\section*{Effective mass at the bottom of a nearly-free-electron band}

\subsection*{Scales and the weak-potential result}

Take a cubic crystal with a local potential $V(\mathbf r)=\sum_{\mathbf G}V_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}$, no spin-orbit coupling, and free-electron mass $m$. Let $e_k=\hbar^2k^2/2m$ and $e_G=\hbar^2G^2/2m$. For a potential of fixed shape, strength $\lambda$ and lattice constant $a$, the one dimensionless group is $\lambda ma^2/\hbar^2$, so $m/m^*$ depends on it alone.

For $|V_{\mathbf G}|\ll e_G$ and small $k$, second-order perturbation theory gives
\begin{equation}
E(\mathbf k)=V_0+e_k-\sum_{\mathbf G\ne0}\frac{|V_{\mathbf G}|^2}{e_G-\hbar^2\mathbf k\cdot\mathbf G/m}.
\end{equation}
Expand in $\mathbf k\cdot\mathbf G$. Linear terms cancel between $\pm\mathbf G$, and cubic symmetry replaces $(\mathbf k\cdot\mathbf G)^2$ by $k^2G^2/3$:
\begin{equation}
E(0)=V_0-\sum_{\mathbf G\ne0}\frac{|V_{\mathbf G}|^2}{e_G},\qquad
\frac{m}{m^*}=1-\delta,\qquad
\delta=\frac43\sum_{\mathbf G\ne0}\frac{|V_{\mathbf G}|^2}{e_G^2}.
\end{equation}
Each term of $\delta$ is non-negative, so to this order a weak local potential makes the electron heavier. Since $e_G\propto a^{-2}$, $\delta\propto\lambda^2a^4$.

\subsection*{A model diamond-structure semiconductor}

With the origin midway between the two basis atoms, $V_{\mathbf G}=v_n\cos[\pi(h+k+l)/4]$, where $\mathbf G=(2\pi/a)(h,k,l)$ and $n=h^2+k^2+l^2$. The squared cosine is $1/2$ for the 8 $\{111\}$ and 24 $\{311\}$ vectors, 1 for the 12 $\{220\}$ vectors and 0 for $\{200\}$. Keeping these stars, with $\varepsilon=\hbar^2(2\pi/a)^2/2m$,
\begin{equation}
\delta=\frac{4}{3\varepsilon^2}\left(\frac{4v_3^2}{9}+\frac{12v_8^2}{64}+\frac{12v_{11}^2}{121}\right).
\end{equation}

Assumed parameters are $a=5.4$ Å, $v_3=-3$ eV, $v_8=0.5$ eV and $v_{11}=1$ eV. They give $\varepsilon=5.16$ eV, $E(0)-V_0=-2.61$ eV, $\delta=0.208$ and $m^*=1.26\,m$. The $\{111\}$ star supplies 96.5 percent of $\delta$.

Define the crossover by extrapolating to $\delta=1/2$. It lies at 1.55 times the assumed form factors, or, with these fixed, at $a=6.73$ Å.

\subsection*{From weak to strong potential}

A solvable simple cubic potential covers both regimes. Let $V=U(x)+U(y)+U(z)$, with period $b$, $g=2\pi/b$ and $e_g=\hbar^2g^2/2m$:
\begin{equation}
U(x)=e_g\left[\frac{s^2}{4}\sin^2gx-\frac s2\cos gx\right],\qquad
\psi_0=e^{(s/2)\cos gx}.
\end{equation}
Here $s>0$ changes both strength and shape. Substitution shows that the nodeless $\psi_0$ has zero energy, so it is the one-dimensional ground state.

Write $\psi=\psi_0\chi$ with $\chi(x+b)=e^{ikb}\chi(x)$. The energy is the minimum of $(\hbar^2/2m)\int_0^b\psi_0^2|\chi'|^2dx/\int_0^b\psi_0^2|\chi|^2dx$. To order $k^2$, $\chi=e^{i\theta}$, because modulus changes of order $k^2$ affect the energy at order $k^4$. Minimising at fixed $\int_0^b\theta'dx=kb$ gives $\theta'\propto\psi_0^{-2}$, hence
\begin{equation}
\frac{m}{m^*}=\frac{b^2}{\int_0^b\psi_0^2dx\int_0^b\psi_0^{-2}dx}=\frac1{I_0(s)^2},
\end{equation}
where $I_0$ is the modified Bessel function. Its series give
\begin{equation}
\frac{m}{m^*}\simeq
\begin{cases}
1-\dfrac{s^2}{2}+\dfrac{5s^4}{32}, & s\ll1,\\
2\pi s\,e^{-2s}\left(1-\dfrac1{4s}\right), & s\gg1.
\end{cases}
\end{equation}
The $s^2$ term agrees with $\delta$ for six coefficients $V_{\mathbf G}=-se_g/4$. At the crossover $s=1$, second order gives $1/2$ and the full result 0.624. At $s=4$ the full result is 0.00783 and the strong-potential form 0.00790.

The full $m/m^*$ of this solvable potential is compared with the weak-potential series, cut off at $s^2$ and at $s^4$, and with the strong-potential form, all as functions of $s$. Beyond the crossover the second-order curve falls below zero and the fourth-order curve turns upward, while the full result stays positive and keeps falling. The strong-potential form fails at small $s$ but is already close at $s=1$, where it gives 0.638.

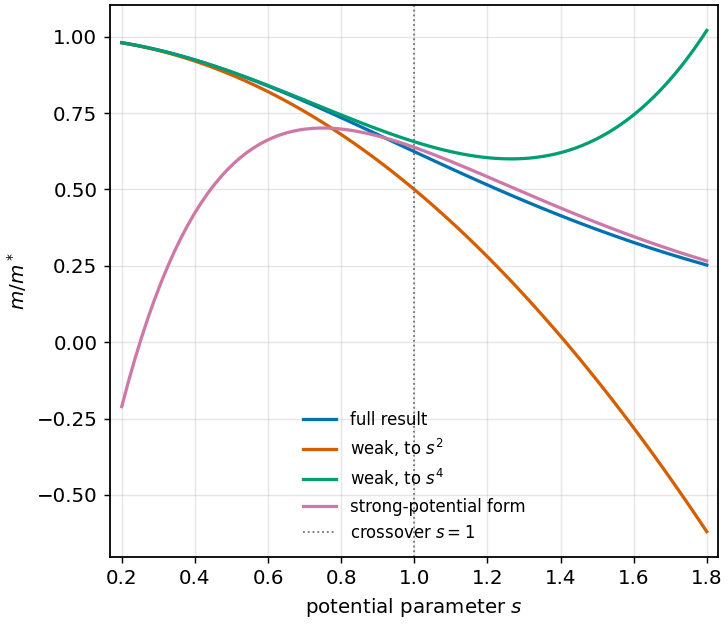

\subsection*{From small to large wavevector}

Near the Bragg plane $2\mathbf k\cdot\mathbf G=G^2$, keep the two waves $\mathbf k$ and $\mathbf k-\mathbf G$. With $\Delta=e_{|\mathbf k-\mathbf G|}-e_k\ge0$ and mean energy $\bar e$ of the two free waves, the lower root is
\begin{equation}
E=V_0+\bar e-\sqrt{\Delta^2/4+|V_{\mathbf G}|^2}.
\end{equation}
The square root tends to $\Delta/2+|V_{\mathbf G}|^2/\Delta$ for $\Delta\gg|V_{\mathbf G}|$, and to $|V_{\mathbf G}|+\Delta^2/(8|V_{\mathbf G}|)$ for $\Delta\ll|V_{\mathbf G}|$. The regimes meet at $\Delta=2|V_{\mathbf G}|$. For $\mathbf k$ along $\mathbf G$, this is a distance $G|V_{\mathbf G}|/e_G$ before the plane, or 0.274 of the path $G/2$ for $\{111\}$ in the diamond model.